\section*{Resonance self-broadening in selective reflection}

\textbf{Problem.} A two-level model of the Cs D$_2$ setting has density $n=10^{14}\,\mathrm{cm^{-3}}$, temperature $T=450\,\mathrm{K}$ and atomic mass $M=133\,\mathrm{amu}$. Assumed parameters: wavelength $\lambda=850\,\mathrm{nm}$, oscillator strength $f=0.7$, residual coherence decay rate $\gamma_0=2 \times 10^{7}\,\mathrm{s^{-1}}$. A weak beam meets the window--vapour interface at normal incidence. Find the spacing, in ordinary frequency, of the two extrema of $dR/d\omega$, where $R$ is the reflectivity.

\textbf{Conventions.} Fields vary as $e^{-i\omega t}$; $\Delta=\omega-\omega_0$; $\gamma$ is a half width at half maximum in angular frequency.

\textbf{Solution.}

\emph{1. Exchange coupling.} Let $f=2m\omega_0|z_{eg}|^2/\hbar$, with $m$ the electron mass and $d=e|z_{eg}|$. The scalar model replaces the angular factor of the dipole interaction by $s=\pm1$, equally likely and fixed during an encounter. The states $|eg\rangle$ and $|ge\rangle$ are then coupled by $\hbar sC_3/r^3$, with
\begin{equation}
C_3=\frac{d^2}{4\pi\varepsilon_0\hbar}=\frac{e^2f}{8\pi\varepsilon_0m\omega_0}=4.00 \times 10^{-14}\,\mathrm{m^3\,s^{-1}}.
\end{equation}

\emph{2. One encounter.} On a straight path with impact parameter $b$ and relative speed $v_r$,
\begin{equation}
\eta=\int_{-\infty}^{\infty}\frac{C_3\,dt}{(b^2+v_r^2t^2)^{3/2}}=\frac{2C_3}{v_rb^2}.
\end{equation}
The excitation stays with amplitude $\cos\eta$ and transfers with $-is\sin\eta$. The second term averages to zero over $s$. The first is real, so the impact shift vanishes.

\emph{3. Impact width.} For separate binary encounters, $b^2=2C_3/(v_r\eta)$ gives
\begin{equation}
\gamma_c=nv_r\int_0^\infty2\pi b(1-\cos\eta)\,db
=2\pi nC_3\int_0^\infty\frac{1-\cos\eta}{\eta^2}\,d\eta=\pi^2nC_3.
\end{equation}
The speed cancels, so every velocity class has the same width:
\begin{equation}
\gamma_c=\pi^2(1.00 \times 10^{20}\,\mathrm{m^{-3}})(4.00 \times 10^{-14}\,\mathrm{m^3\,s^{-1}})=3.95 \times 10^{7}\,\mathrm{s^{-1}}.
\end{equation}
With $u=\sqrt{2k_BT/M}=237\,\mathrm{m\,s^{-1}}$ and $b_0=\sqrt{2C_3/u}$, the encounter time satisfies $\gamma_cb_0/u=0.0031$, as the impact premise requires.

\emph{4. Reflection.} Put $\gamma=\gamma_0+\gamma_c$ and $k=2\pi/\lambda$. To first order in the vapour polarization, the coherence $p$ at normal velocity $v$ obeys
\begin{equation}
v\,\partial_zp+(\gamma-i\Delta)p=i\Omega e^{ikz},
\end{equation}
with $\Omega$ real. Atoms leave the window with $p(0)=0$; arriving atoms carry the steady solution proportional to $e^{ikz}$. With $k$ given a vanishing positive imaginary part, both signs of $v$ yield
\begin{equation}
\int_0^\infty p\,e^{ikz}dz=-\frac{\Omega}{2k}\,\frac{1}{\gamma-i(\Delta+k|v|)}.
\end{equation}
The reflected amplitude is $i$ times this integral, up to a real factor, summed over $v$. Here $\gamma/(ku)=0.034$; take the limit $ku\gg\gamma,|\Delta|$, where the velocity distribution is flat across the resonance. Then
\begin{equation}
\frac{\partial}{\partial\Delta}\int_0^\infty\frac{dv}{\gamma-i(\Delta+kv)}=-\frac{1}{k(\gamma-i\Delta)}.
\end{equation}
Interference with the real window reflection selects the real part of the amplitude:
\begin{equation}
\frac{dR}{d\omega}\propto\frac{\Delta}{\Delta^2+\gamma^2}.
\end{equation}
Its derivative vanishes at $\Delta=\pm\gamma$.

\emph{5. Result.}
\begin{equation}
\delta\nu=\frac{2\gamma}{2\pi}=\frac{(2 \times 10^{7}+3.95 \times 10^{7})\,\mathrm{s^{-1}}}{\pi}=1.89 \times 10^{7}\,\mathrm{Hz}.
\end{equation}
The self-broadening part is $\pi nC_3=1.26 \times 10^{7}\,\mathrm{Hz}$, proportional to density. These values belong to the scalar model with the assumed parameters.

Compared with the low-density limit, where only $\gamma_0$ acts, self-broadening at the given density moves the extrema of $dR/d\omega$ apart, from a spacing of 6.37 MHz to 18.9 MHz, and doubling the density widens it further. The curves show the dispersive line of step 4 against detuning, each scaled to its own maximum, with $\gamma_0=2 \times 10^{7}\,\mathrm{s^{-1}}$, $\lambda=850\,\mathrm{nm}$ and $f=0.7$ held fixed; the vertical lines mark $\Delta=\pm\gamma$ at the given density.

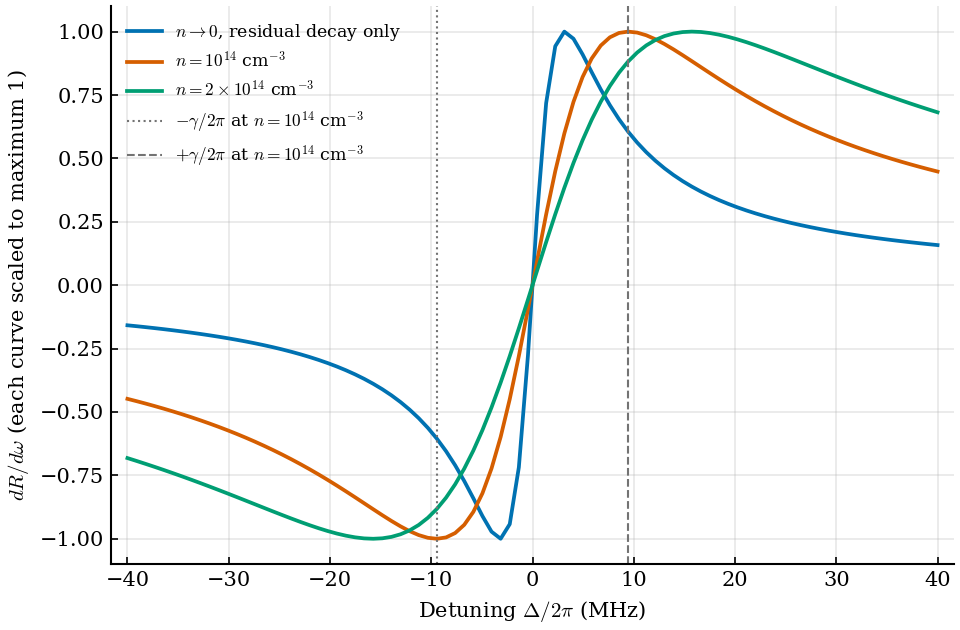

